\section{The rank-4 isotropic average and the depolarisation ratio}

\subsection{Statement and conventions}

Let $\mathbf e_i$ ($i=X,Y,Z$) be unit vectors fixed in the laboratory and $\mathbf u_\lambda$ ($\lambda=x,y,z$) unit vectors fixed in a molecule. Both sets are orthonormal and right-handed. The direction cosines $R_{i\lambda}=\mathbf e_i\cdot\mathbf u_\lambda$ form a rotation matrix. Repeated indices are summed unless a sum is written out, and $\langle\cdot\rangle$ is the average over uniformly distributed rotations. The three pairings of four indices are collected in the columns
\begin{equation}
f=\begin{pmatrix}\delta_{ij}\delta_{kl}\\ \delta_{ik}\delta_{jl}\\ \delta_{il}\delta_{jk}\end{pmatrix},\qquad
g=\begin{pmatrix}\delta_{\lambda\mu}\delta_{\nu\sigma}\\ \delta_{\lambda\nu}\delta_{\mu\sigma}\\ \delta_{\lambda\sigma}\delta_{\mu\nu}\end{pmatrix}.
\end{equation}
The first part of the result is
\begin{equation}
\langle R_{i\lambda}R_{j\mu}R_{k\nu}R_{l\sigma}\rangle=\frac{1}{30}\,f^{T}Mg,\qquad
M=\begin{pmatrix}4&-1&-1\\-1&4&-1\\-1&-1&4\end{pmatrix}.
\label{eq:avg}
\end{equation}

The second part concerns light scattered by a gas. The molecular polarisability $\alpha$ is a real, symmetric, nonzero tensor with laboratory components $\alpha_{ij}=R_{i\lambda}R_{j\mu}\alpha_{\lambda\mu}$. Its mean $a$ and anisotropy $\gamma$ are defined by
\begin{equation}
a=\tfrac13\operatorname{tr}\alpha,\qquad
\gamma^2=\tfrac32\operatorname{tr}(\alpha-a\mathbf 1)^2=\tfrac12\left[3\operatorname{tr}\alpha^2-(\operatorname{tr}\alpha)^2\right].
\label{eq:inv}
\end{equation}
The incident beam travels along $X$ with its electric field along $Z$, and the detector looks along $Y$. The induced dipole is proportional to $\alpha_{iZ}$, so the detected field components along $Z$ and $X$ are proportional to $\alpha_{ZZ}$ and $\alpha_{XZ}$. Phases of different molecules are taken as uncorrelated, so that intensities add. The detector collects the whole rotational structure of the line with one common prefactor. Then
\begin{equation}
\rho=\frac{\langle\alpha_{XZ}^2\rangle}{\langle\alpha_{ZZ}^2\rangle}=\frac{3\gamma^2}{45a^2+4\gamma^2}\le\frac34 ,
\label{eq:rho}
\end{equation}
with equality if and only if $a=0$.

For a one-quantum vibrational Raman line, $\alpha$ is replaced by the derivatives $\alpha'_k=\partial\alpha/\partial q_k$ at the equilibrium geometry, with $q_k$ the normal coordinates of the mode. Partners of a degenerate mode contribute independently, so their intensities are summed. The third part of the result is that $\rho=\frac34$ for every mode that is not totally symmetric and has some $\alpha'_k\neq0$.

\subsection{First derivation: invariant tensors}

\paragraph{The average.} Write $T_{ijkl;\lambda\mu\nu\sigma}$ for the left side of (\ref{eq:avg}). A uniform distribution of rotations is unchanged when $R$ is replaced by $SR$, with $S$ a fixed rotation. For fixed Greek indices, $T$ is therefore an isotropic tensor in $i,j,k,l$. By the first fundamental theorem of invariant theory for $SO(3)$, isotropic tensors are linear combinations of products of $\delta$ and at most one $\epsilon$. At rank 4 an $\epsilon$ would leave a single index, which no $\delta$ can carry. Hence
\begin{equation}
T_{ijkl;\lambda\mu\nu\sigma}=\sum_{s=1}^{3}f_s\,c_s(\lambda\mu\nu\sigma).
\label{eq:ansatz}
\end{equation}

To find $c_s$, contract both sides with $f_r$ over $i,j,k,l$. On the left, orthogonality $R_{i\lambda}R_{i\mu}=\delta_{\lambda\mu}$ applies to each pair, and the contraction gives $g_r$. On the right appear the sums $G_{rs}=\sum_{ijkl}f_rf_s$. Two equal pairings leave two free indices and give $3^2=9$; two different pairings leave one and give 3. Thus
\begin{equation}
Gc=g,\qquad G=\begin{pmatrix}9&3&3\\3&9&3\\3&3&9\end{pmatrix}=6\,\mathbf 1+3J,
\end{equation}
where every entry of $J$ is 1. Since $J^2=3J$,
\begin{equation}
(6\,\mathbf 1+3J)\left(\tfrac16\mathbf 1-\tfrac1{30}J\right)=\mathbf 1+\left(\tfrac12-\tfrac15-\tfrac3{10}\right)J=\mathbf 1 .
\end{equation}
The inverse has $\frac16-\frac1{30}=\frac4{30}$ on the diagonal and $-\frac1{30}$ off it, so $G^{-1}=M/30$. Inserting $c=Mg/30$ into (\ref{eq:ansatz}) gives (\ref{eq:avg}).

\paragraph{The ratio.} Contracting (\ref{eq:avg}) with $\alpha_{\lambda\mu}\alpha_{\nu\sigma}$ replaces $g$ by
\begin{equation}
v=\begin{pmatrix}(\operatorname{tr}\alpha)^2\\ \operatorname{tr}\alpha\alpha^T\\ \operatorname{tr}\alpha^2\end{pmatrix}
=\begin{pmatrix}9a^2\\ 3a^2+\frac23\gamma^2\\ 3a^2+\frac23\gamma^2\end{pmatrix},
\label{eq:v}
\end{equation}
where the last form uses $\alpha=\alpha^T$ and (\ref{eq:inv}). For $ijkl=ZZZZ$ all three pairings equal 1, and each column of $M$ sums to 2:
\begin{equation}
\langle\alpha_{ZZ}^2\rangle=\frac{v_1+v_2+v_3}{15}=a^2+\frac{4\gamma^2}{45}.
\end{equation}
For $ijkl=XZXZ$ the second pairing alone is nonzero:
\begin{equation}
\langle\alpha_{XZ}^2\rangle=\frac{-v_1+4v_2-v_3}{30}=\frac{\gamma^2}{15}.
\end{equation}
Their quotient is (\ref{eq:rho}). Because $45a^2+4\gamma^2\ge4\gamma^2$, it cannot exceed $\frac34$. If $a=0$, then $\gamma\ne0$ since $\alpha\ne0$, and $\rho=\frac34$. If $a\neq0$, the inequality is strict.

\paragraph{The modes.} Let the coordinates $q_k$ span a real irreducible representation $D$ of the point group that is not totally symmetric. A symmetry operation $S$ rotates or reflects the polarisability tensor but leaves its trace unchanged, so $a(D(S)q)=a(q)$. Differentiation at $q=0$ gives $a'_k=\sum_j a'_jD_{jk}(S)$. Now average over the group. The average of $D(S)$ is the projector onto vectors left fixed by all operations, and $D$ contains no such vector except zero. Therefore $a'_k=0$ for each $k$, and
\begin{equation}
\rho=\frac{3\sum_k\gamma_k'^2}{4\sum_k\gamma_k'^2}=\frac34 .
\end{equation}

\subsection{Second derivation: explicit integration over orientations}

\paragraph{The average.} Let $n_\lambda=R_{Z\lambda}$ and $m_\lambda=R_{X\lambda}$ be the molecular components of the laboratory axes $Z$ and $X$. For uniform orientations $\mathbf n$ is uniform on the unit sphere and, at fixed $\mathbf n$, $\mathbf m$ is uniform on the circle perpendicular to it.

With $n_z=u$ and $n_x=\sqrt{1-u^2}\cos\varphi$, where $u$ is uniform on $[-1,1]$,
\begin{equation}
\langle n_z^2\rangle=\frac13,\qquad \langle n_z^4\rangle=\frac12\int_{-1}^{1}u^4\,du=\frac15,\qquad
\langle n_z^2n_x^2\rangle=\frac14\int_{-1}^{1}u^2(1-u^2)\,du=\frac1{15}.
\end{equation}
The molecular axes are equivalent, and a moment with an odd power of any component vanishes by reflection of $\mathbf n$. These values are therefore summarised by
\begin{equation}
\langle n_\lambda n_\mu\rangle=\tfrac13\delta_{\lambda\mu},\qquad
\langle n_\lambda n_\mu n_\nu n_\sigma\rangle=\tfrac1{15}(g_1+g_2+g_3).
\label{eq:nnnn}
\end{equation}

Next write $\mathbf m=\mathbf p\cos\psi+\mathbf q\sin\psi$, where $\mathbf p,\mathbf q,\mathbf n$ are orthonormal. The average over $\psi$ is
\begin{equation}
\langle m_\lambda m_\mu\rangle_\psi=\tfrac12(p_\lambda p_\mu+q_\lambda q_\mu)=\tfrac12(\delta_{\lambda\mu}-n_\lambda n_\mu).
\end{equation}
Multiplication by $n_\nu n_\sigma$ and use of (\ref{eq:nnnn}) give
\begin{equation}
\langle m_\lambda m_\mu n_\nu n_\sigma\rangle=\frac12\left[\frac{g_1}{3}-\frac{g_1+g_2+g_3}{15}\right]=\frac{4g_1-g_2-g_3}{30}.
\label{eq:mmnn}
\end{equation}

These two cases fix every component of the average:
\begin{itemize}
\item If $i,j,k,l$ are all equal, $f=(1,1,1)^T$ and (\ref{eq:avg}) reads $(g_1+g_2+g_3)/15$, which is (\ref{eq:nnnn}).
\item If they form two pairs of different axes, one entry of $f$ is 1 and the others vanish. For $XXZZ$, (\ref{eq:avg}) is (\ref{eq:mmnn}). Reordering the factors gives the other pairings, and equivalence of the laboratory axes gives the other pairs.
\item In the remaining cases exactly two axes occur an odd number of times. A half-turn about one of them reverses the sign of the product, so the average vanishes, as does $f$.
\end{itemize}
This proves (\ref{eq:avg}) again.

\paragraph{The ratio.} Choose the molecular axes along the principal axes of $\alpha$, with principal values $\alpha_p$. Then $\alpha_{ZZ}=\sum_p\alpha_pn_p^2$ and $\alpha_{XZ}=\sum_p\alpha_pm_pn_p$. Let $P=\sum_p\alpha_p^2$ and $C=\sum_{p<q}\alpha_p\alpha_q$. For $p\ne q$, (\ref{eq:mmnn}) gives $\langle m_p^2n_p^2\rangle=\frac1{15}$ and $\langle m_pm_qn_pn_q\rangle=-\frac1{30}$. Hence
\begin{equation}
\langle\alpha_{ZZ}^2\rangle=\frac{3P+2C}{15},\qquad
\langle\alpha_{XZ}^2\rangle=\frac{P-C}{15},\qquad
\rho=\frac{P-C}{3P+2C}.
\end{equation}
Since $9a^2=P+2C$ and $\gamma^2=P-C$, one has $45a^2+4\gamma^2=3(3P+2C)$, and (\ref{eq:rho}) follows. The bound appears as a square:
\begin{equation}
\frac34-\rho=\frac{5\left(\sum_p\alpha_p\right)^2}{4(3P+2C)}\ge0 .
\end{equation}
The denominator is positive because $3P+2C=2P+(\sum_p\alpha_p)^2$. Equality requires $\sum_p\alpha_p=3a=0$.

\paragraph{The modes.} Collect the derivatives $a'_k$ in a vector. Invariance of the sum of principal values under each operation means that this vector is fixed by every orthogonal matrix $D(S)$. If it were nonzero, it would span an invariant line. Irreducibility would make that line the whole space, with every operation acting as 1, and the mode would be totally symmetric. For any other mode $a'_k=0$, so each partner with $\alpha'_k\neq0$ has perpendicular and parallel intensities in the ratio $3:4$, and so do their sums.

\subsection{Rayleigh scattering by a gas of linear molecules}

Consider a model process gas of linear molecules with principal values $\alpha_\parallel$ along the axis and $\alpha_\perp$ (twice) across it. Then $a=(\alpha_\parallel+2\alpha_\perp)/3$ and $\gamma^2=(\alpha_\parallel-\alpha_\perp)^2$. With $r=\alpha_\parallel/\alpha_\perp$,
\begin{equation}
\rho=\frac{(r-1)^2}{3r^2+4r+8},\qquad
\frac13-\rho=\frac{5(2r+1)}{3(3r^2+4r+8)} .
\end{equation}
If both principal values are positive, $\rho<\frac13$: Rayleigh scattering by this model gas stays below the bound $\frac34$.

The ratio $r$ is varied through both signs in the plot of $\rho$, which depends on no other parameter. The curve touches the bound $\frac34$ at $r=-2$, where $a=0$, and falls to zero at $r=1$, where the polarisability is isotropic. For positive $r$ it stays below $\frac13$.

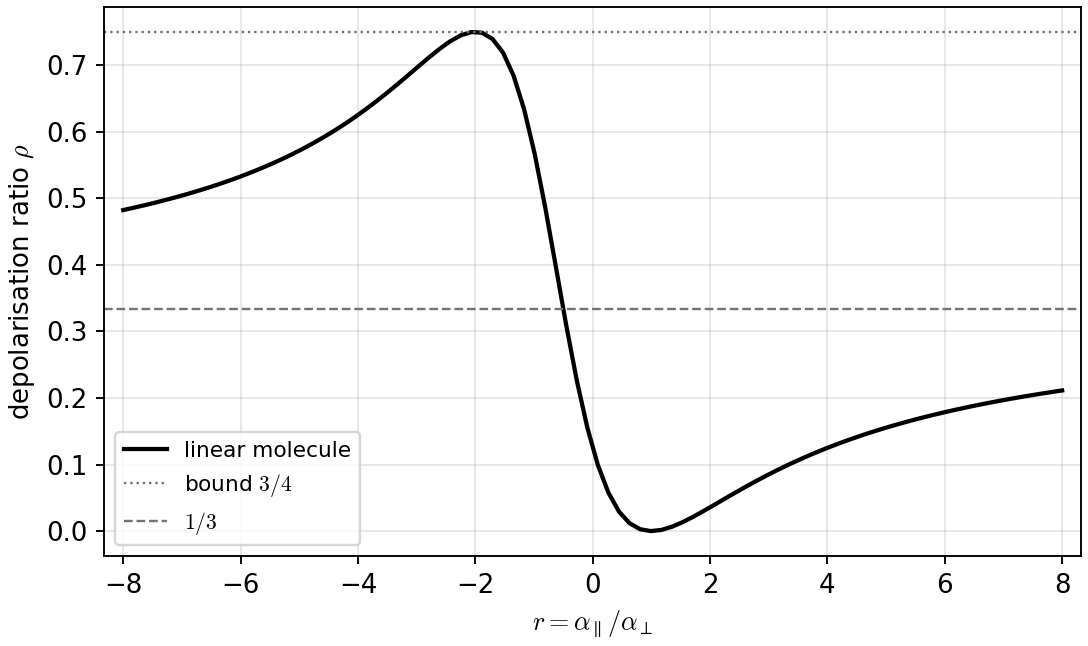

Take the assumed polarisability volumes $\alpha_\parallel/4\pi\varepsilon_0=2.4$ \AA$^3$ and $\alpha_\perp/4\pi\varepsilon_0=1.6$ \AA$^3$; the common factor cancels in $\rho$. The mean is 1.87 \AA$^3$, the difference $\alpha_\parallel-\alpha_\perp$ is 0.800 \AA$^3$, and $\rho=0.0120$. Reversing the sign of the difference at fixed mean gives 1.33 \AA$^3$ along the axis and 2.13 \AA$^3$ across it, with the same $\rho$. The ratio determines $|\alpha_\parallel-\alpha_\perp|/|a|$ and leaves the sign of the difference open.

\subsection{What each route assumes}

Both routes assume uniformly distributed orientations, the scattering geometry and intensity rule stated at the start, and a real symmetric tensor. For the modes they also assume an amplitude linear in $q_k$ and independent partners.

The first route uses uniformity as invariance under $R\to SR$, and it relies on the theorem that the three pairings span the isotropic tensors of rank 4. It needs neither angles nor principal axes. The symmetry of $\alpha$ enters at (\ref{eq:v}), where it makes $v_2=v_3$. The bound depends on it: a nonzero real antisymmetric tensor has $v=(0,s,-s)^T$ with $s>0$, hence $\langle\alpha_{ZZ}^2\rangle=0$ and $\langle\alpha_{XZ}^2\rangle=s/6$, and no finite $\rho$ exists.

The second route uses uniformity as an explicit distribution of $\mathbf n$ and $\psi$. It replaces the theorem on isotropic tensors by elementary integrals and a count of cases. The symmetry of $\alpha$ enters through the spectral theorem, which supplies real principal values and orthogonal principal axes.